\section*{Statement}

A periodic device stack is lit by a plane wave with in-plane wave vector $\mathbf k$. Its upper patterned level is displaced from the lower one by the in-plane overlay vector $\mathbf d$ (OV). Let $r_{ab}(\mathbf k;\mathbf d)$ be the amplitude for specular, that is zeroth-order, reflection from incident polarisation $b$ into outgoing polarisation $a$, with $a,b\in\{s,p\}$. Define
\begin{equation}
R_{ab}=|r_{ab}|^2,\qquad D(\mathbf k;\mathbf d)=R_{sp}(\mathbf k;\mathbf d)-R_{ps}(\mathbf k;\mathbf d).
\label{eq:D}
\end{equation}
Two results are to be derived.

(i) For a reciprocal nonmagnetic stack, $R_{ss}$ and $R_{pp}$ are each equal at $\mathbf k$ and $-\mathbf k$, whatever the overlay and the shape of the cell.

(ii) If the aligned cell is also symmetric under a $180^\circ$ rotation about the surface normal, $D$ vanishes at $\mathbf d=0$ and is odd in $\mathbf d$.

\section*{Premises and conventions}

\textbf{P1 (media).} Fields vary as $e^{-i\omega t}$. The media are linear, local and independent of time. Their permeability is $\mu_0$, and their relative permittivity tensor is symmetric, $\hat\varepsilon^{T}=\hat\varepsilon$. It may be complex, so absorption is allowed.

\textbf{P2 (geometry).} Position is $\mathbf r=(\boldsymbol\rho,z)$. The stack lies between vacuum, at $z>0$, and a homogeneous, isotropic, passive half-space below. It is laterally infinite, and all its levels are periodic in $\boldsymbol\rho$ on a common lattice with vectors $\mathbf L$ and reciprocal vectors $\mathbf G$.

\textbf{P3 (overlay).} Overlay is a rigid shift of everything above a plane $z=z_0$. With $\hat\varepsilon_{\rm al}$ the permittivity of the aligned stack,
\begin{equation}
\hat\varepsilon(\mathbf r;\mathbf d)=
\begin{cases}
\hat\varepsilon_{\rm al}(\boldsymbol\rho-\mathbf d,z), & z>z_0,\\
\hat\varepsilon_{\rm al}(\boldsymbol\rho,z), & z<z_0.
\end{cases}
\label{eq:shift}
\end{equation}

\textbf{P4 (scattering problem).} For each incident plane wave, Maxwell's equations have a unique solution that has locally finite energy, has the Bloch vector of the incident wave, and whose scattered orders travel or decay away from the stack. No order is at grazing emergence.

\textbf{P5 (twofold axis, for result (ii)).} With $Q=\mathrm{diag}(-1,-1,1)$ and the origin on the axis,
\begin{equation}
Q\,\hat\varepsilon_{\rm al}(-\boldsymbol\rho,z)\,Q=\hat\varepsilon_{\rm al}(\boldsymbol\rho,z).
\label{eq:C2}
\end{equation}

Dot products are taken without complex conjugation. Put $k_0=\omega\sqrt{\varepsilon_0\mu_0}$. For a polar angle $0<\theta<90^\circ$ and an azimuth $\phi$ measured from the $x$ axis,
\begin{equation}
\mathbf k=k_0\sin\theta\,\mathbf u,\qquad
\mathbf u=(\cos\phi,\sin\phi,0),\qquad
\kappa=k_0\cos\theta .
\end{equation}
The incident wave has wave vector $\mathbf k-\kappa\hat{\mathbf z}$ and the specular wave has $\mathbf k+\kappa\hat{\mathbf z}$. Replacing $\mathbf k$ by $-\mathbf k$ thus means $\phi\to\phi+180^\circ$ at fixed $\theta$. With the superscript $+$ for upward and $-$ for downward waves, the unit polarisation vectors are
\begin{equation}
\mathbf e_s^{\pm}(\mathbf k)=\hat{\mathbf z}\times\mathbf u,\qquad
\mathbf e_p^{\pm}(\mathbf k)=\cos\theta\,\mathbf u\mp\sin\theta\,\hat{\mathbf z}.
\label{eq:basis}
\end{equation}
Each pair is orthonormal and transverse to its wave vector. Reversing $\mathbf k$ reverses $\mathbf u$ and leaves $\hat{\mathbf z}$ unchanged, so for both polarisations
\begin{equation}
\mathbf e_a^{\pm}(-\mathbf k)=-\mathbf e_a^{\mp}(\mathbf k),\qquad
Q\,\mathbf e_a^{\pm}(\mathbf k)=\mathbf e_a^{\pm}(-\mathbf k).
\label{eq:basisrel}
\end{equation}
An incident amplitude $\mathbf e_b^-(\mathbf k)$ produces the specular amplitude $\sum_a r_{ab}\,\mathbf e_a^+(\mathbf k)$, both referred to $z=0$. The two waves travel in vacuum at the same angle to the normal, so $R_{ab}$ is a ratio of powers. Reversing the sign of a basis vector changes signs of amplitudes and leaves every $R_{ab}$ unchanged.

\section*{Step 1. A divergence-free vector}

Let $(\mathbf E_1,\mathbf H_1)$ and $(\mathbf E_2,\mathbf H_2)$ be two solutions in the same stack at the same frequency. Each obeys
\begin{equation}
\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad
\nabla\times\mathbf H=-i\omega\varepsilon_0\hat\varepsilon\,\mathbf E .
\label{eq:maxwell}
\end{equation}
Form $\mathbf N=\mathbf E_1\times\mathbf H_2-\mathbf E_2\times\mathbf H_1$. The identity $\nabla\cdot(\mathbf E\times\mathbf H)=\mathbf H\cdot\nabla\times\mathbf E-\mathbf E\cdot\nabla\times\mathbf H$ gives
\begin{equation}
\begin{aligned}
\nabla\cdot\mathbf N={}&i\omega\mu_0(\mathbf H_2\cdot\mathbf H_1-\mathbf H_1\cdot\mathbf H_2)\\
&+i\omega\varepsilon_0(\mathbf E_1\cdot\hat\varepsilon\mathbf E_2-\mathbf E_2\cdot\hat\varepsilon\mathbf E_1)=0 .
\end{aligned}
\label{eq:lorentz}
\end{equation}
The second bracket vanishes because $\hat\varepsilon$ is symmetric. This is the Lorentz reciprocity theorem. No complex conjugate has been taken, so it holds with absorption. At an interface the normal component of $\mathbf N$ is built from tangential fields, and it is therefore continuous.

\section*{Step 2. Integration over one cell}

Choose solution 1 to be excited at $\mathbf k$ with polarisation $b$, and solution 2 at $-\mathbf k$ with polarisation $a$. Under a lattice translation they acquire the factors $e^{i\mathbf k\cdot\mathbf L}$ and $e^{-i\mathbf k\cdot\mathbf L}$, so $\mathbf N$ is periodic.

Apply the divergence theorem to a prism whose cross-section is one unit cell, of area $S$, and which reaches from the lower half-space into the vacuum. Opposite side faces carry equal $\mathbf N$ and opposite normals, so their fluxes cancel. Hence
\begin{equation}
J(z)=\frac{\omega\mu_0}{S}\int_{\rm cell}N_z\,d^2\rho
\label{eq:flux}
\end{equation}
has the same value above and below the stack.

\section*{Step 3. Flux of a pair of plane waves}

In either half-space, solution 1 is a sum of plane waves with in-plane vectors $\mathbf k+\mathbf G$, and solution 2 is a sum with $-\mathbf k+\mathbf G'$. The cell integral removes every product whose in-plane vectors do not add to zero. A surviving pair has wave vectors
\begin{equation}
\mathbf K_1=\mathbf q+\gamma_1\hat{\mathbf z},\qquad
\mathbf K_2=-\mathbf q+\gamma_2\hat{\mathbf z},
\end{equation}
where $\gamma_1$ and $\gamma_2$ may be complex. Insert $\omega\mu_0\mathbf H=\mathbf K\times\mathbf E$ and expand the double cross products:
\begin{equation}
\omega\mu_0N_z=(\gamma_2-\gamma_1)\,\mathbf E_1\cdot\mathbf E_2
-E_{2z}\,(\mathbf E_1\cdot\mathbf K_2)+E_{1z}\,(\mathbf E_2\cdot\mathbf K_1).
\end{equation}
Each wave is transverse, and $\mathbf K_1+\mathbf K_2=(\gamma_1+\gamma_2)\hat{\mathbf z}$. Therefore $\mathbf E_1\cdot\mathbf K_2=(\gamma_1+\gamma_2)E_{1z}$ and $\mathbf E_2\cdot\mathbf K_1=(\gamma_1+\gamma_2)E_{2z}$. The last two terms cancel, leaving
\begin{equation}
\omega\mu_0N_z=(\gamma_2-\gamma_1)\,\mathbf E_1\cdot\mathbf E_2 .
\label{eq:pair}
\end{equation}
The two waves have the same $|\mathbf q|$ in the same isotropic medium, so $\gamma_2=\pm\gamma_1$. If both travel or decay in the same direction, then $\gamma_2=\gamma_1$ and the pair contributes nothing.

\section*{Step 4. Reciprocity of the specular amplitudes}

Below the stack every wave travels or decays downward, by P4. Thus $J=0$ there, and by Step 2 also above the stack.

Above the stack, the downward waves are the two incident ones. Each pairs with the specular wave of the other solution, and for these pairs $\gamma_1+\gamma_2=0$, so the dependence on $z$ drops out. All other pairs vanish by \eqref{eq:pair}, including those of propagating higher orders. Hence
\begin{equation}
0=J=2\kappa\left(\mathbf E_1^{\rm in}\cdot\mathbf E_2^{\rm out}-\mathbf E_1^{\rm out}\cdot\mathbf E_2^{\rm in}\right).
\label{eq:inout}
\end{equation}
With the first relation of \eqref{eq:basisrel}, the four amplitudes are
\begin{equation}
\begin{aligned}
\mathbf E_1^{\rm in}&=\mathbf e_b^-(\mathbf k), &
\mathbf E_1^{\rm out}&=\sum_l r_{lb}(\mathbf k;\mathbf d)\,\mathbf e_l^+(\mathbf k),\\
\mathbf E_2^{\rm in}&=-\mathbf e_a^+(\mathbf k), &
\mathbf E_2^{\rm out}&=-\sum_l r_{la}(-\mathbf k;\mathbf d)\,\mathbf e_l^-(\mathbf k).
\end{aligned}
\end{equation}
By orthonormality, the first product in \eqref{eq:inout} is $-r_{ba}(-\mathbf k;\mathbf d)$ and the second is $-r_{ab}(\mathbf k;\mathbf d)$. Since $\kappa\neq0$,
\begin{equation}
r_{ab}(\mathbf k;\mathbf d)=r_{ba}(-\mathbf k;\mathbf d).
\label{eq:recip}
\end{equation}
Setting $a=b$ gives result (i):
\begin{equation}
\boxed{R_{ss}(\mathbf k;\mathbf d)=R_{ss}(-\mathbf k;\mathbf d),\qquad
R_{pp}(\mathbf k;\mathbf d)=R_{pp}(-\mathbf k;\mathbf d).}
\label{eq:co}
\end{equation}
P5 has not been used. The difference of co-polarised specular reflectances between opposite azimuths is therefore zero even when overlay has removed the symmetry of the cell, and it carries no overlay signal.

Setting $a\neq b$ gives $R_{ps}(\mathbf k;\mathbf d)=R_{sp}(-\mathbf k;\mathbf d)$, from which
\begin{equation}
D(\mathbf k;\mathbf d)=R_{sp}(\mathbf k;\mathbf d)-R_{sp}(-\mathbf k;\mathbf d)=-D(-\mathbf k;\mathbf d).
\label{eq:oddk}
\end{equation}
Thus $D$ can be obtained either by exchanging the two polarisations at one azimuth or by comparing one cross-polarised channel at opposite azimuths.

\section*{Step 5. Rotation of the displaced stack}

The matrix $Q$ is a proper rotation and is its own inverse. If $(\mathbf E,\mathbf H)$ solves \eqref{eq:maxwell} for overlay $\mathbf d$, the rotated fields $Q\mathbf E(Q\mathbf r)$ and $Q\mathbf H(Q\mathbf r)$ solve it for the permittivity $Q\hat\varepsilon(Q\mathbf r;\mathbf d)Q$.

The rotation preserves $z$, so it acts separately on the two parts of \eqref{eq:shift}. Below $z_0$ it reproduces $\hat\varepsilon_{\rm al}$, by \eqref{eq:C2}. Above $z_0$,
\begin{equation}
Q\,\hat\varepsilon_{\rm al}(-\boldsymbol\rho-\mathbf d,z)\,Q
=\hat\varepsilon_{\rm al}(\boldsymbol\rho+\mathbf d,z)
=\hat\varepsilon(\mathbf r;-\mathbf d).
\end{equation}
The rotated stack is therefore the stack with the opposite overlay.

By the second relation of \eqref{eq:basisrel}, the rotated incident wave has in-plane vector $-\mathbf k$ and amplitude $\mathbf e_b^-(-\mathbf k)$. The rotated specular amplitude is $\sum_a r_{ab}(\mathbf k;\mathbf d)\,\mathbf e_a^+(-\mathbf k)$. Outgoing waves remain outgoing, so by the uniqueness in P4 this is the solution for that incident wave. Hence
\begin{equation}
r_{ab}(\mathbf k;\mathbf d)=r_{ab}(-\mathbf k;-\mathbf d).
\label{eq:rot}
\end{equation}

\section*{Step 6. The overlay rule}

Apply \eqref{eq:recip}, written for the overlay $-\mathbf d$, to the right side of \eqref{eq:rot}:
\begin{equation}
r_{ab}(\mathbf k;\mathbf d)=r_{ba}(\mathbf k;-\mathbf d).
\label{eq:master}
\end{equation}
At fixed illumination, reversing the overlay transposes the reflection matrix. The diagonal elements $r_{ss}$ and $r_{pp}$ are thus even in $\mathbf d$. The reflectances $R_{sp}$ and $R_{ps}$ exchange their values, so their sum is even and their difference is odd. At $\mathbf d=0$ the difference equals its own negative. This is result (ii):
\begin{equation}
\boxed{D(\mathbf k;-\mathbf d)=-D(\mathbf k;\mathbf d),\qquad D(\mathbf k;0)=0.}
\label{eq:rule}
\end{equation}
Equation \eqref{eq:co} holds under P1 to P4, and \eqref{eq:rule} under P1 to P5.

By \eqref{eq:shift}, $D$ is periodic in $\mathbf d$ on the lattice. The overlays $\mathbf L/2$ and $-\mathbf L/2$ describe the same stack, so \eqref{eq:rule} also forces $D(\mathbf k;\mathbf L/2)=0$.

If the amplitudes are smooth functions of $\mathbf d$, the even terms of the Taylor series of $D$ vanish:
\begin{equation}
D(\mathbf k;\mathbf d)=\alpha_x(\mathbf k)\,d_x+\alpha_y(\mathbf k)\,d_y+O(|\mathbf d|^3).
\label{eq:linear}
\end{equation}
The co-polarised reflectances, being even, have no linear term and cannot distinguish $\mathbf d$ from $-\mathbf d$. The coefficients $\alpha_x$ and $\alpha_y$ are not fixed by the rule and must be calculated for the stack.

\section*{Step 7. Choice of azimuth}

Suppose that the aligned cell has, in addition, the mirror symmetry $M=\mathrm{diag}(1,-1,1)$. The argument of Step 5 applies to the fields $M\mathbf E(M\mathbf r)$ and $-M\mathbf H(M\mathbf r)$. From \eqref{eq:basis}, $M\mathbf e_a^\pm(\mathbf k)=\sigma_a\mathbf e_a^\pm(M\mathbf k)$ with $\sigma_p=1$ and $\sigma_s=-1$. Therefore
\begin{equation}
r_{ab}(M\mathbf k;M\mathbf d)=\sigma_a\sigma_b\,r_{ab}(\mathbf k;\mathbf d),\qquad
D(M\mathbf k;M\mathbf d)=D(\mathbf k;\mathbf d).
\label{eq:mirror}
\end{equation}
Take the overlay along $x$, so that $M\mathbf d=\mathbf d$. For $\mathbf k$ along $x$, we have $M\mathbf k=\mathbf k$, and both cross-polarised amplitudes equal their own negatives and vanish. For $\mathbf k$ along $y$, we have $M\mathbf k=-\mathbf k$, and \eqref{eq:mirror} together with \eqref{eq:oddk} gives $D=0$. A non-zero $D$ from this overlay therefore requires an azimuth oblique to both axes.

For a general overlay, \eqref{eq:mirror} gives $D(M\mathbf k;\mathbf d)=D(\mathbf k;M\mathbf d)$. By \eqref{eq:linear}, the sum and the difference of $D(\mathbf k;\mathbf d)$ and $D(M\mathbf k;\mathbf d)$ are then $2\alpha_xd_x$ and $2\alpha_yd_y$, up to terms of third order. Where $\alpha_x(\mathbf k)$ and $\alpha_y(\mathbf k)$ are both non-zero, two mirror-related oblique azimuths thus give the two components to first order.

\section*{Illustration: tungsten contacts over a transistor array}

\subsection*{Model}

Tungsten contact lines run along $y$ above an array of gate lines of pitch $\Lambda$. When aligned, each contact lies midway between two gates. The overlay is $\mathbf d=d\,\hat{\mathbf x}$.

We model each level as a sheet in vacuum that is polarisable in its own plane. Sheet 1, for the contacts, is at $z=0$, and sheet 2, for the gates, is at $z=-h$. Sheet $j$ carries the dipole moment per area $\varepsilon_0\chi_j(x)\mathbf E_\parallel$, with
\begin{equation}
\chi_j(x)=\bar\chi_j\left[1+\beta\cos G(x-x_j)\right],\qquad
G=\frac{2\pi}{\Lambda},\quad x_1=d,\quad x_2=\frac{\Lambda}{2}.
\label{eq:sheets}
\end{equation}
The spacing $h$, the complex lengths $\bar\chi_j$ and the modulation depth $\beta$ are assumed parameters. Each sheet is the limit of a thin layer with a diagonal permittivity tensor, in agreement with P1. The profiles do not depend on $y$, so the mirror symmetry of Step 7 holds; at $d=0$ they are also even in $x$, so P5 holds. We keep the means $\bar\chi_j$ to all orders and expand in $\beta$.

\subsection*{Field of the sheets}

Consider a dipole density $\varepsilon_0\Pi\,e^{i\mathbf q\cdot\boldsymbol\rho}$ on one sheet, directed along $\mathbf t_p=\mathbf q/|\mathbf q|$ or along $\mathbf t_s=\hat{\mathbf z}\times\mathbf t_p$. It radiates to both sides with the normal wave number $\kappa_q=(k_0^2-|\mathbf q|^2)^{1/2}$, taken positive or positive imaginary.

The tangential electric field $E$ is continuous at the sheet, and the tangential magnetic field jumps by the surface current $-i\omega\varepsilon_0\Pi$. The outgoing waves have admittances $Y_s=\kappa_q/\omega\mu_0$ and $Y_p=\omega\varepsilon_0/\kappa_q$, so the jump condition reads $2Y_aE=i\omega\varepsilon_0\Pi$. Thus $E=g_a\Pi$, with
\begin{equation}
g_s=\frac{ik_0^2}{2\kappa_q},\qquad g_p=\frac{i\kappa_q}{2}.
\end{equation}
Collect the values on the two sheets in two-component columns, and define
\begin{equation}
\Gamma_a(\mathbf q)=g_a\begin{pmatrix}1&e^{i\kappa_qh}\\ e^{i\kappa_qh}&1\end{pmatrix},\qquad
X=\begin{pmatrix}\bar\chi_1&0\\0&\bar\chi_2\end{pmatrix}.
\end{equation}
For each $\mathbf q$ and each polarisation, the column of tangential fields obeys
\begin{equation}
\mathcal E=\mathcal E_{\rm inc}+\Gamma_a\,(X\mathcal E+\Pi'),
\end{equation}
where $\Pi'$ is the part of the dipole density due to the modulation. A source $\Pi'$ therefore produces the field $W_a\Pi'$, with
\begin{equation}
W_a(\mathbf q)=(1-\Gamma_aX)^{-1}\Gamma_a=\Gamma_a(1-X\Gamma_a)^{-1}.
\end{equation}
The two forms are transposes of each other, so $W_a$ is symmetric.

\subsection*{Expansion in the modulation}

\emph{Order zero.} The incident wave gives $\mathcal E_{\rm inc}=\tau_bv$, where $v=(1,e^{i\kappa h})^T$, and $\tau_s=1$ and $\tau_p=\cos\theta$ are the tangential parts of the vectors \eqref{eq:basis}. The uniform sheets carry the dipole column $\tau_bf_b$, with
\begin{equation}
f_b=X\left[1-\Gamma_b(\mathbf k)X\right]^{-1}v .
\end{equation}
They do not mix the polarisations.

\emph{First order.} Write the cosine in \eqref{eq:sheets} as two exponentials. It creates the sources $(\beta/2)\,\tau_b\Phi_nf_b$, directed along $\mathbf t_b(\mathbf k)$, at the in-plane vectors $\mathbf q_n$, where
\begin{equation}
\mathbf q_n=\mathbf k+nG\hat{\mathbf x},\qquad
\Phi_n=\mathrm{diag}\!\left(e^{-inGd},\,-1\right),\qquad n=\pm1 .
\end{equation}
Each source is resolved along the directions $\mathbf t_l^{\,n}=\mathbf t_l(\mathbf q_n)$, and each component produces a field through $W_l(\mathbf q_n)$.

\emph{Second order.} The modulation returns these fields to $\mathbf k$ with the factor $(\beta/2)X\Phi_{-n}$. A source $\Pi'$ at $\mathbf k$ gives the total dipole column $(1-X\Gamma_a)^{-1}\Pi'$, which radiates upward the tangential amplitude $g_av^T(1-X\Gamma_a)^{-1}\Pi'$. Division by $\tau_a$ converts this to a reflection amplitude. Using $v^T(1-X\Gamma_a)^{-1}X=f_a^T$ and $g_a/\tau_a=ik_0^2\tau_a/2\kappa$, the second-order contribution is
\begin{equation}
\delta r_{ab}=\frac{ik_0^2\beta^2\tau_a\tau_b}{8\kappa}
\sum_{n=\pm1}\sum_{l=s,p}
(\mathbf t_a\cdot\mathbf t_l^{\,n})(\mathbf t_l^{\,n}\cdot\mathbf t_b)\,
f_a^T\Phi_{-n}W_l(\mathbf q_n)\Phi_nf_b ,
\label{eq:second}
\end{equation}
with $\mathbf t_a$ and $\mathbf t_b$ taken at $\mathbf k$. Each factor of $\beta$ changes the diffraction order by one, so odd powers of $\beta$ are absent from the specular amplitude.

For $a=b$, the symmetry of $W_l$ combines the factors $e^{inGd}$ and $e^{-inGd}$ into $2\cos Gd$. The co-polarised amplitudes are thus even in $d$, as \eqref{eq:master} requires.

For $a\neq b$, let $\psi_n$ be the angle from $\mathbf k$ to $\mathbf q_n$. The product of projections is $\sin\psi_n\cos\psi_n$ for $l=p$ and its negative for $l=s$. The sum over $l$ then gives the symmetric matrix
\begin{equation}
V^{n}=-\frac{nG\sin\phi\,(|\mathbf k|+nG\cos\phi)}{|\mathbf q_n|^2}
\left[W_p(\mathbf q_n)-W_s(\mathbf q_n)\right],
\end{equation}
whose prefactor is $\sin\psi_n\cos\psi_n$. The $12$ and $21$ elements of $\Phi_{-n}V^n\Phi_n$ are $-e^{inGd}V^n_{12}$ and $-e^{-inGd}V^n_{12}$. Summing over $n$ and using $\tau_s\tau_p=\kappa/k_0$ gives
\begin{equation}
\begin{aligned}
r_{sp}&=\frac{ik_0\beta^2}{8}\left(C_0+C_1\cos Gd+C_2\sin Gd\right)+O(\beta^4),\\
r_{ps}&=\frac{ik_0\beta^2}{8}\left(C_0+C_1\cos Gd-C_2\sin Gd\right)+O(\beta^4),
\end{aligned}
\label{eq:cross}
\end{equation}
where, with $f_{aj}$ the component of $f_a$ on sheet $j$,
\begin{equation}
\begin{aligned}
C_0&=(V_{11}^{+}+V_{11}^{-})f_{s1}f_{p1}+(V_{22}^{+}+V_{22}^{-})f_{s2}f_{p2},\\
C_1&=-(V_{12}^{+}+V_{12}^{-})(f_{s1}f_{p2}+f_{s2}f_{p1}),\\
C_2&=-i\,(V_{12}^{+}-V_{12}^{-})(f_{s1}f_{p2}-f_{s2}f_{p1}).
\end{aligned}
\label{eq:coeffs}
\end{equation}
Subtracting the squared moduli yields
\begin{equation}
D=\frac{k_0^2\beta^4}{16}\,\sin Gd\;\mathrm{Re}\!\left[(C_0+C_1\cos Gd)^*C_2\right]+O(\beta^6).
\label{eq:Dmodel}
\end{equation}
This is odd in $d$ and vanishes at $d=0$ and $d=\Lambda/2$, in agreement with Step 6. The modulation depth cancels from the leading term of the normalised asymmetry:
\begin{equation}
A(d)=\lim_{\beta\to0}\frac{D}{R_{sp}+R_{ps}}
=\frac{2\sin Gd\;\mathrm{Re}\!\left[(C_0+C_1\cos Gd)^*C_2\right]}
{|C_0+C_1\cos Gd|^2+|C_2|^2\sin^2Gd}.
\label{eq:A}
\end{equation}

\subsection*{Numbers}

Take the pitch $\Lambda=100$ nm, the wavelength $\lambda=2\pi/k_0=400$ nm, and the angles $\theta=60^\circ$ and $\phi=45^\circ$. Since $\lambda>2\Lambda$, every order with $n\neq0$ has $|\mathbf q_n|\ge G-k_0>k_0$ and is evanescent. The specular wave is thus the one reflected order that reaches a detector.

The assumed model parameters are $h=20$ nm, $\bar\chi_1=(-40+120\,i)$ nm for the contact level and $\bar\chi_2=(100+10\,i)$ nm for the gate level. The results belong to this model and are not properties of tungsten. Equation \eqref{eq:coeffs} gives:

\begin{center}
\begin{tabular}{lrr}
\hline
 & real part (nm) & imaginary part (nm)\\
\hline
$C_0$ & $-6.334$ & $25.94$\\
$C_1$ & $1.875$ & $-2.856$\\
$C_2$ & $0.1344$ & $0.2857$\\
\hline
\end{tabular}
\end{center}

From \eqref{eq:cross}, \eqref{eq:Dmodel} and \eqref{eq:A}, the values in the limit $\beta\to0$ are:

\begin{center}
\begin{tabular}{rrrrr}
\hline
$d$ (nm) & $10^3R_{sp}/\beta^4$ & $10^3R_{ps}/\beta^4$ & $10^3D/\beta^4$ & $A$ (\%)\\
\hline
$-5$ & $2.1448$ & $2.1735$ & $-0.0287$ & $-0.665$\\
$0$ & $2.1309$ & $2.1309$ & $0$ & $0$\\
$5$ & $2.1735$ & $2.1448$ & $0.0287$ & $0.665$\\
$10$ & $2.2698$ & $2.2145$ & $0.0553$ & $1.23$\\
\hline
\end{tabular}
\end{center}

The two cross-polarised reflectances coincide at zero overlay and exchange their values when the overlay is reversed. Differentiating \eqref{eq:A} at $d=0$ gives the sensitivity
\begin{equation}
A'(0)=2G\,\mathrm{Re}\,\frac{C_2}{C_0+C_1}=0.136\ \%\ \text{per nm}.
\end{equation}
It is not zero, so the linear term allowed by \eqref{eq:linear} is present in this stack.

The plot below shows $A(d)$ from \eqref{eq:A} over one period of the overlay, together with its linear term, at $\theta=60^\circ$ and $\phi=45^\circ$ with the other parameters as above. The asymmetry is odd in $d$ and vanishes at $d=0$ and $d=\pm\Lambda/2$, as Step 6 requires. The linear term describes it only for small overlay: at $d=10$ nm it gives $1.36\,\%$ instead of $1.23\,\%$, and further out $A$ passes through a maximum and returns to zero.

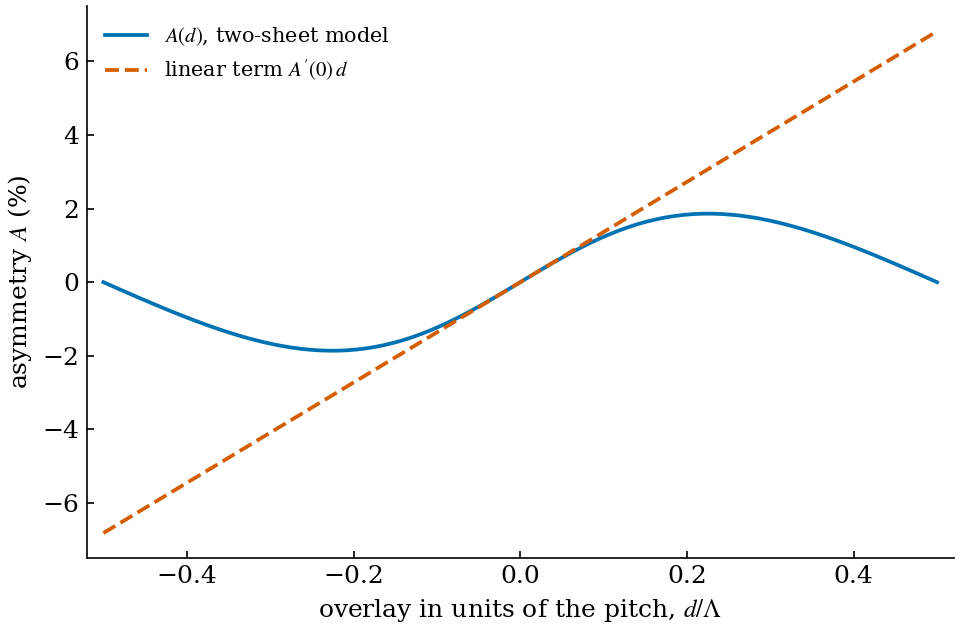

For a given reading $A=0.4\,\%$, the linear estimate is $d=A/A'(0)=2.93$ nm, and solving \eqref{eq:A} with $|Gd|<1$ gives $d=2.96$ nm. The opposite reading corresponds to $d=-2.96$ nm, although the co-polarised reflectances of these two stacks are equal.